Does the Z₂ index of a Kondo insulator survive without inversion symmetry?

As a model for SmB₆ I take a simple cubic lattice with the d level below the f level at the three X points and above it at the other time-reversal invariant momenta. The parity rule gives (1;111), and I locate the Dirac cones on (110) and (111) by projecting the X points. But the rule needs an inversion centre. What happens to the indices and the cones if the crystal is weakly polar along the surface normal?

Answer

The indices stay (1;111) up to a finite polar coupling. The Dirac points move at first order, by an amount that depends on the face.

Where inversion enters

Take an even d doublet and an odd f doublet per cell, treated as independent quasiparticles with two of the four bands filled. Set the lattice constant to 1. Pauli matrices τ act on the orbital (τ₃ = +1 for d) and σ within each doublet:

H₀ = ε_d(1 + τ₃)/2 + ε_f(1 − τ₃)/2 + Vτ₁σ·s,

with s = (sin k₁, sin k₂, sin k₃), V > 0, and ε_d, ε_f even in k. Time reversal is iσ₂ times complex conjugation, and inversion is τ₃.

The assumption is τ₃H(k)τ₃ = H(−k). It makes the hybridisation odd in k, hence zero at the eight momenta where k and −k are equivalent. There the occupied doublet has parity −sign(ε_d − ε_f).

By the Fu–Kane criterion, (−1)^ν₀ is the product of all eight parities, and (−1)^νⱼ the product of the four with kⱼ = π. Let Xⱼ have kⱼ = π and its other components zero. The first product contains three inverted points and each of the others contains one, giving (1;111).

Dropping it

Let n be the unit normal pointing into the crystal, and add the uniform term

H₁ = Wτ₂σ·n.

It respects time reversal, is odd under inversion, and does not vanish at X.

Near Xⱼ write q = k − Xⱼ. To linear order s = Rⱼq, where Rⱼ reverses component j. Assume isotropic bands,

ε_d = −Δ + t_d q², ε_f = −t_f q²,

with Δ, t_d, t_f positive. They cross at radius q₀ = √[Δ/(t_d + t_f)] and energy E₀ = −t_f q₀². I use these forms throughout the three pockets and their surroundings, and assume ε_f < E₀ < ε_d in the rest of the zone.

At X the lower doublet now has ⟨τ₃⟩ = Δ/√(Δ² + 4W²). It has no definite parity, so we follow the gap instead.

The d–f block of H₀ + H₁ is A = σ·(Vs − iWn), and

AA† = V²s² + W² − 2VWσ·(s × n).

Its eigenvalues give the bulk bands:

(ε_d − E)(ε_f − E) = V²(s·n)² + (V|s × n| ± W)².

At E = E₀ the left side equals −t_d t_f(q² − q₀²)² near X and is negative elsewhere, while the right side is non-negative. A solution requires |q| = q₀, s·n = 0 and |W| = Vq₀. Thus E₀ stays in the gap for

|W| < W_c = Vq₀.

The indices cannot change while the gap and time reversal persist, so they receive no correction in this range.

The first correction

Let the crystal fill ξ = n·r > 0. Assume slowly varying envelopes that vanish at ξ = 0, and a surface that does not mix the three pockets.

Start with W = 0 and zero parallel momentum. The hybridisation then involves σ·u, with u = Rⱼn and eigenvalues ρ = ±1. Try χ exp(−λξ), with (d, f) components

χ = (√t_f, −iρ√t_d)/√(t_d + t_f).

At E = E₀ both rows of the Schrödinger equation reduce to

λ² − Vλ/√(t_d t_f) + q₀² = 0.

Both roots have positive real part, so the envelope exp(−λ₁ξ) − exp(−λ₂ξ) gives a bound Kramers pair, ρ = ±1.

Define η = 2√(t_d t_f)/(t_d + t_f). Between the two spinors χ, τ₂ is diagonal with elements −ρη. Hence H₁ shifts both states by −ηW n·u, where n·u = 1 − 2nⱼ².

A parallel momentum p, measured from the projection of Xⱼ, adds Vτ₁σ·Rⱼp. Since Rⱼp is perpendicular to u, this term connects the two states, with an element of modulus ηV|p|. To first order in W and p,

E = E₀ − ηW(1 − 2nⱼ²) ± ηV|p|.

Size on (110) and (111)

Assume t_d = 1000 meV, t_f = 10 meV, Δ = 100 meV, V = 30 meV and W = 1 meV. The resulting numbers belong to this model, not to real SmB₆.

Then η = 0.198, E₀ = −0.990 meV and W_c = 9.44 meV, so the indices are unchanged. The envelope decays over 2√(t_d t_f)/V = 6.67 lattice constants.

As W grows at fixed t_d, t_f, Δ and V, the bottom E₊ of the empty bulk bands and the top E₋ of the filled ones near X approach E₀ from opposite sides, as plotted below. They first touch at W_c = 9.44 meV, so the indices are (1;111) everywhere to the left of that point. The gap reopens beyond it, but continuity with W = 0 no longer fixes the indices there.

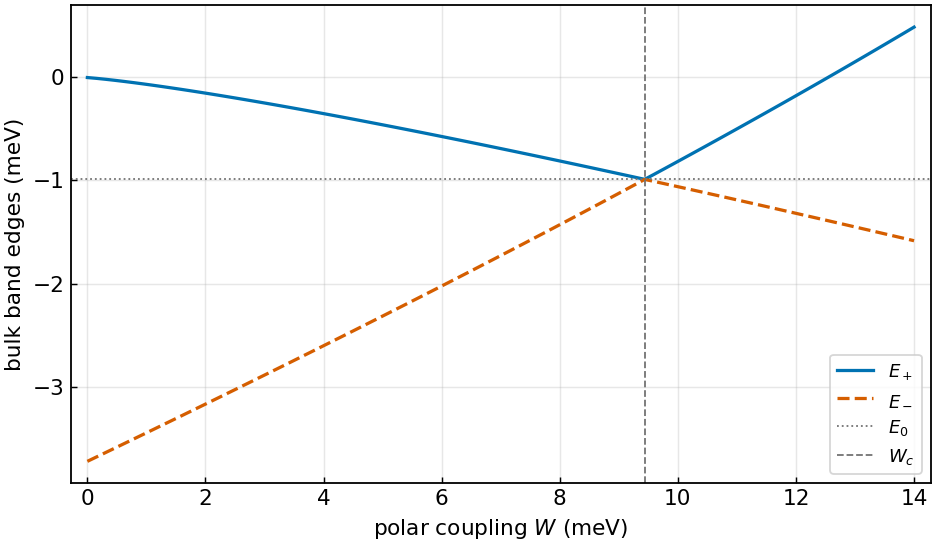

Label surface momenta by (k·a, k·b) modulo 2π, with a and b primitive translations in the surface.

On (110), take a = (1, −1, 0) and b = (0, 0, 1). X₃ projects to (0, π) and has n₃ = 0, so its cone shifts by −ηW = −0.198 meV. X₁ and X₂ both project to (π, 0) and have nⱼ² = 1/2, so their first-order shift vanishes. The Z₂ indices count cones modulo 2 and do not protect this coincident pair.

On (111), take a = (1, −1, 0) and b = (0, 1, −1). The X points project to the three distinct M̄ points (π, 0), (π, π) and (0, π). Each has nⱼ² = 1/3, so all three cones shift by −ηW/3 = −0.0660 meV.

With the Fermi level held at E₀, each shifted Dirac point opens into a Fermi circle of radius |W(1 − 2nⱼ²)|/V, independent of η. In inverse lattice constants this is 0.0333 for the lone cone on (110) and 0.0111 on (111). These surface changes are linear in W, whereas the parity defect at X starts at second order: 1 − ⟨τ₃⟩ = 2.0 × 10⁻⁴.